\section*{Ammonia threshold against liquid metal on a nitride}

A metal nitride MN in contact with hydrogen and ammonia can exchange its nitrogen with the gas through the reaction
\begin{equation}
\mathrm{MN(s)}+\tfrac32\,\mathrm{H_2(g)}\rightleftharpoons \mathrm{M(l)}+\mathrm{NH_3(g)} .
\label{reaction}
\end{equation}
Read forwards, it turns nitride into liquid metal. Read backwards, it turns liquid metal into nitride. The aim is to find the gas composition that separates the two directions, and then to follow this boundary while a nucleation layer is heated.

At each stop, cover the text below it and write down your prediction before reading on.

\section*{1. Premises and conventions}

\begin{enumerate}
\item The temperature $T$ is uniform, and M is liquid at $T$ when it is present as a pure condensed phase.
\item The gas is ideal. The partial pressures $p_{\mathrm{NH_3}}$ and $p_{\mathrm{H_2}}$ are those at the nitride surface. A gas flow holds them fixed, except in Section 5, where the gas is a finite batch.
\item The nitride is pure and stoichiometric. The liquid is pure M, except where a mixed droplet is named. The chemical potentials of the pure condensed phases depend on $T$ alone, and interfacial energies are left out.
\item Nitrogen passes between the condensed phases and the gas through reaction (\ref{reaction}). The formation of $\mathrm{N_2}$ is blocked, except in Section 6.
\end{enumerate}

The standard pressure is $p^\circ=1$ bar. All chemical potentials $\mu$ are molar, and a superscript $\circ$ marks the value at $p^\circ$ for a gas or for the pure phase of a solid or liquid. Define the dimensionless gas ratio
\begin{equation}
Q=\frac{p_{\mathrm{NH_3}}/p^\circ}{(p_{\mathrm{H_2}}/p^\circ)^{3/2}} .
\label{Q}
\end{equation}
With both pressures expressed in bar, $Q$ is the number $p_{\mathrm{NH_3}}/p_{\mathrm{H_2}}^{3/2}$. The unit matters because the powers of pressure in numerator and denominator differ.

\section*{2. How a gas pressure enters}

\textbf{Stop and predict.} Ammonia is raised to twice its pressure at constant temperature. Does its chemical potential double, or does it rise by a fixed amount?

For a pure gas, $(\partial\mu/\partial p)_T$ is the molar volume, which is $RT/p$ for an ideal gas. Integration from the standard pressure gives
\begin{equation}
\mu(T,p)=\mu^\circ(T)+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'
=\mu^\circ(T)+RT\ln\frac{p}{p^\circ}.
\label{mu}
\end{equation}
In an ideal mixture each gas has the chemical potential that it would have alone at its partial pressure, so (\ref{mu}) holds for ammonia and hydrogen separately. Doubling the pressure therefore adds the fixed amount $RT\ln 2$.

\section*{3. The price of one mole of liquid}

Start with $n_0$ moles of nitride and let $\xi$ moles react forwards, with $0\le\xi\le n_0$. The condensed phases then contain $n_0-\xi$ moles of nitride and $\xi$ moles of liquid. The gas reservoir has received $\xi$ moles of ammonia and given up $3\xi/2$ moles of hydrogen. Apart from a constant, the Gibbs energy of condensed phases and reservoir together is
\begin{equation}
G(\xi)=(n_0-\xi)\mu_{\mathrm{MN}}^\circ+\xi\mu_{\mathrm M}^\circ
+\xi\left(\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}}\right).
\label{G}
\end{equation}

\textbf{Stop and predict.} The partial pressures are held fixed. What shape has $G$ as a function of $\xi$, and where can its minimum lie?

Every coefficient in (\ref{G}) is constant, so $G$ is a straight line. Its slope is the reaction Gibbs energy. With (\ref{mu}) for both gases,
\begin{equation}
\Delta_r G=\frac{dG}{d\xi}
=\Delta_r G^\circ+RT\ln\frac{p_{\mathrm{NH_3}}}{p^\circ}
-\tfrac32RT\ln\frac{p_{\mathrm{H_2}}}{p^\circ}
=\Delta_r G^\circ+RT\ln Q ,
\label{slope}
\end{equation}
where
\begin{equation}
\Delta_r G^\circ=\mu_{\mathrm M}^\circ+\mu_{\mathrm{NH_3}}^\circ
-\mu_{\mathrm{MN}}^\circ-\tfrac32\mu_{\mathrm{H_2}}^\circ .
\label{DG0}
\end{equation}
Define the equilibrium constant of (\ref{reaction}) by
\begin{equation}
K_L(T)=\exp\left(-\frac{\Delta_r G^\circ}{RT}\right).
\label{K}
\end{equation}
Then $\Delta_r G^\circ=-RT\ln K_L$, and (\ref{slope}) becomes
\begin{equation}
\Delta_r G=RT\ln\frac{Q}{K_L}.
\label{drive}
\end{equation}

A rising line has its minimum at the left end, $\xi=0$, where no liquid is present. The slope is positive when $Q>K_L$. This gives the threshold:
\begin{equation}
\frac{p_{\mathrm{NH_3}}/p^\circ}{(p_{\mathrm{H_2}}/p^\circ)^{3/2}}>K_L(T)
\quad\Longrightarrow\quad \mbox{no liquid metal at equilibrium}.
\label{threshold}
\end{equation}
For $Q<K_L$ the line falls, and its minimum lies at $\xi=n_0$: the nitride is converted to liquid. For $Q=K_L$ the line is level, and nitride and liquid coexist in any proportion.

\textbf{Stop and predict.} The hydrogen pressure is doubled. By what factor must the ammonia pressure at the threshold rise?

Solving $Q=K_L$ for ammonia gives
\begin{equation}
p_{\mathrm{th}}=K_L(T)\,p^\circ
\left(\frac{p_{\mathrm{H_2}}}{p^\circ}\right)^{3/2}.
\label{pth}
\end{equation}
The factor is $2^{3/2}$. It exceeds 2 because each mole of ammonia formed consumes one and a half moles of hydrogen.

\section*{4. The same boundary seen through the metal activity}

Together with the gas, the nitride fixes a chemical potential for its metal component. Write it as $\mu_{\mathrm M}=\mu_{\mathrm M}^\circ+RT\ln a_{\mathrm M}$, so that pure liquid metal has $a_{\mathrm M}=1$. Equilibrium between nitride, gas and metal component requires
\begin{equation}
\mu_{\mathrm M}^\circ+RT\ln a_{\mathrm M}+\mu_{\mathrm{NH_3}}
=\mu_{\mathrm{MN}}^\circ+\tfrac32\mu_{\mathrm{H_2}} .
\label{component}
\end{equation}
Inserting (\ref{mu}) and (\ref{K}) gives $RT\ln(a_{\mathrm M}Q/K_L)=0$, hence
\begin{equation}
a_{\mathrm M}=\frac{K_L}{Q}.
\label{activity}
\end{equation}
The threshold (\ref{threshold}) is therefore the statement $a_{\mathrm M}<1$.

\textbf{Stop and predict.} Metal could leave the nitride as vapour and condense elsewhere on the surface at the same temperature. Does this detour open a way to liquid metal above the threshold?

Let the vapour be ideal and in equilibrium with the nitride. Its chemical potential equals $\mu_{\mathrm M}$. Saturated vapour, at pressure $p_{\mathrm{sat}}$, has the chemical potential of the pure liquid. Subtracting the two gives
\begin{equation}
p_{\mathrm M}=a_{\mathrm M}\,p_{\mathrm{sat}}=\frac{K_L}{Q}\,p_{\mathrm{sat}} .
\label{vapour}
\end{equation}
For $Q>K_L$ the vapour is below saturation, and pure liquid cannot condense from it at equilibrium. The detour stays closed.

A mixed droplet is different. Suppose a droplet already contains another metal, so that M has an activity $a_d<1$ in it. Metal passes from nitride to droplet when $a_{\mathrm M}>a_d$. To prevent this transfer, the gas must satisfy $Q>K_L/a_d$, which is a stricter demand than (\ref{threshold}).

\section*{5. A finite batch of gas}

Now remove the flow. A finite amount of gas is kept at temperature $T$ and total pressure $P$, with metal vapour left out. It starts with $n_1$ moles of ammonia, $n_2$ moles of hydrogen and $n_3$ moles of a gas that does not react. After $\xi$ moles of reaction the amounts are
\begin{equation}
n_A=n_1+\xi,\qquad n_H=n_2-\tfrac32\xi,\qquad
n_T=n_1+n_2+n_3-\tfrac12\xi ,
\label{amounts}
\end{equation}
where $n_T$ is the total amount of gas.

\textbf{Stop and predict.} Forming liquid changes the gas. Does the change help further liquid to form, or does it resist it?

With $p_i=n_iP/n_T$, the gas ratio is
\begin{equation}
Q(\xi)=\frac{n_A\,n_T^{1/2}}{n_H^{3/2}}
\left(\frac{p^\circ}{P}\right)^{1/2}.
\label{Qbatch}
\end{equation}
Differentiate its logarithm, using $dn_A/d\xi=1$, $dn_H/d\xi=-3/2$ and $dn_T/d\xi=-1/2$:
\begin{equation}
\frac{d\ln Q}{d\xi}=\frac1{n_A}+\frac{9}{4n_H}-\frac1{4n_T}>0 .
\label{monotone}
\end{equation}
The sign follows from $n_T\ge n_A$, which makes the negative term smaller than the first term. Forming liquid raises $Q$ and so resists further formation.

The slope of the Gibbs energy keeps the form (\ref{drive}), now with a changing $Q(\xi)$. The extra terms from the changing chemical potentials add up to $\sum_i n_i\,d\mu_i$ over the gas, and this sum vanishes at constant $T$ and $P$ by the Gibbs--Duhem relation. Hence
\begin{equation}
\frac{dG}{d\xi}=RT\ln\frac{Q(\xi)}{K_L}.
\label{batchslope}
\end{equation}

If the starting gas has $Q(0)>K_L$, then (\ref{monotone}) keeps the slope positive for every $\xi>0$, and no liquid forms. If $Q(0)<K_L$, the slope starts negative. Since $Q$ grows without bound as $n_H\to0$, it reaches $K_L$ at one value of $\xi$, provided that the nitride lasts until then. Liquid and remaining nitride coexist there. The threshold on the starting gas is thus the same as under flow, but the outcome below it can be a partial conversion.

\section*{6. What if nitrogen molecules can form?}

Two further reactions enter when the block on $\mathrm{N_2}$ is lifted:
\begin{equation}
\mathrm{NH_3}\rightleftharpoons\tfrac12\mathrm{N_2}+\tfrac32\mathrm{H_2},
\qquad
\mathrm{MN(s)}\rightleftharpoons\mathrm{M(l)}+\tfrac12\mathrm{N_2}.
\label{nitrogen}
\end{equation}
Call their equilibrium constants $K_g$ and $K_N$. The second reaction is the sum of (\ref{reaction}) and the first, so the standard Gibbs energies add and $K_N=K_LK_g$.

\textbf{Stop and predict.} Suppose the gas itself has reached equilibrium between ammonia, nitrogen and hydrogen. Does the direct loss of $\mathrm{N_2}$ set a new threshold?

By the argument of Section 3, the direct route forms no liquid when $(p_{\mathrm{N_2}}/p^\circ)^{1/2}>K_N$. Gas equilibrium fixes
\begin{equation}
\left(\frac{p_{\mathrm{N_2}}}{p^\circ}\right)^{1/2}=K_g\,Q .
\label{gas}
\end{equation}
The condition becomes $K_gQ>K_LK_g$, which is $Q>K_L$ again. Both routes share one threshold when the gas is equilibrated. When it is not, (\ref{gas}) is unavailable, and (\ref{threshold}) rests on the fourth premise.

\section*{7. The threshold during a temperature ramp}

Add one premise: the standard reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ are constant over the ramp, with $\Delta H^\circ>0$. Then $\Delta_rG^\circ=\Delta H^\circ-T\Delta S^\circ$, and (\ref{K}) gives
\begin{equation}
\ln K_L(T)=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT},
\qquad
\frac{d\ln K_L}{dT}=\frac{\Delta H^\circ}{RT^2}>0 .
\label{vanthoff}
\end{equation}

\textbf{Stop and predict.} The surface pressures stay constant while the layer is heated from $T_1$ to $T_2$. Which end of the ramp decides whether the layer stays free of liquid?

Constant pressures mean a constant $Q$, while $K_L$ rises. The hot end is the most demanding, and $Q>K_L(T_2)$ guarantees (\ref{threshold}) at every temperature of the ramp. If instead $K_L(T_1)<Q<K_L(T_2)$, the boundary is crossed on the way. Setting $\ln K_L(T^*)=\ln Q$ in (\ref{vanthoff}) and solving for the crossing temperature gives
\begin{equation}
T^*=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln Q}.
\label{Tstar}
\end{equation}

There are two ways to move the crossing beyond the hot end. One is to raise ammonia above $p_{\mathrm{th}}(T_2)$ from (\ref{pth}). The other is to keep ammonia fixed and lower hydrogen below
\begin{equation}
p_{\mathrm{H_2,max}}=p^\circ
\left(\frac{p_{\mathrm{NH_3}}}{p^\circ K_L(T_2)}\right)^{2/3},
\label{pHmax}
\end{equation}
which is $Q=K_L(T_2)$ solved for hydrogen.

\section*{8. Illustration: ramping a GaN nucleation layer}

A model GaN nucleation layer is heated from 530 to 1030 $^\circ$C, that is, from 803.1 to 1303.2 K. No metal precursor is supplied. The surface pressures are held at 0.2 bar of hydrogen and 2 Pa of ammonia, a strongly throttled supply. The reaction enthalpy $\Delta H^\circ=$ 100 kJ/mol and entropy $\Delta S^\circ=$ 20 J/(mol K) are assumed parameters, so the results belong to this model.

\textbf{Stop and predict.} Does this ammonia supply protect the layer over the whole ramp, over part of it, or nowhere?

Convert ammonia to bar and insert both pressures in (\ref{Q}). The result is $\ln Q=$ −8.41. Equations (\ref{vanthoff}), (\ref{pth}) and (\ref{drive}) then give the values at the two ends:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Start of ramp & End of ramp\\
\hline
$\ln K_L$ & −12.6 & −6.82\\
$p_{\mathrm{th}}$ (Pa) & 0.0311 & 9.73\\
$\Delta_rG$ (kJ/mol) & 27.8 & −17.1\\
\hline
\end{tabular}
\end{center}

At the start, the ammonia pressure exceeds its threshold and $\Delta_rG$ is positive: the nitride is stable against liquid metal. At the end, both signs of safety have reversed. Equation (\ref{Tstar}) places the crossing at $T^*=$ 1112 K, or 839 $^\circ$C. The layer is protected below this temperature and exposed to liquid formation above it. The premises contain no rate law, so they give the direction of the reaction but not the amount of liquid formed during the ramp.

To protect the model layer up to the final temperature at the same hydrogen pressure, the ammonia pressure at the surface must exceed 9.73 Pa. If ammonia stays at 2 Pa, equation (\ref{pHmax}) requires hydrogen to stay below 0.0697 bar instead.

Both curves of the threshold ammonia pressure $p_{\mathrm{th}}$ rise with temperature over the ramp, with $\Delta H^\circ$ and $\Delta S^\circ$ fixed at their model values. At 0.2 bar of hydrogen the threshold crosses the ammonia supply of 2 Pa at $T^*$. With hydrogen lowered to its limit of 0.0697 bar, the threshold reaches the same supply only at the hot end.

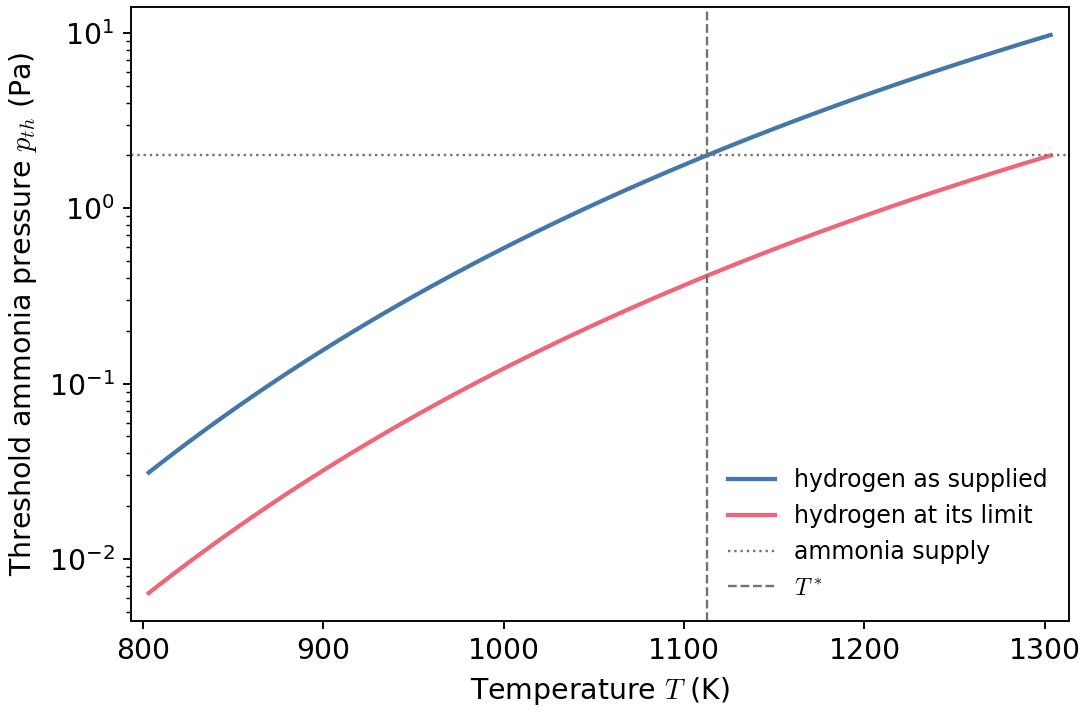

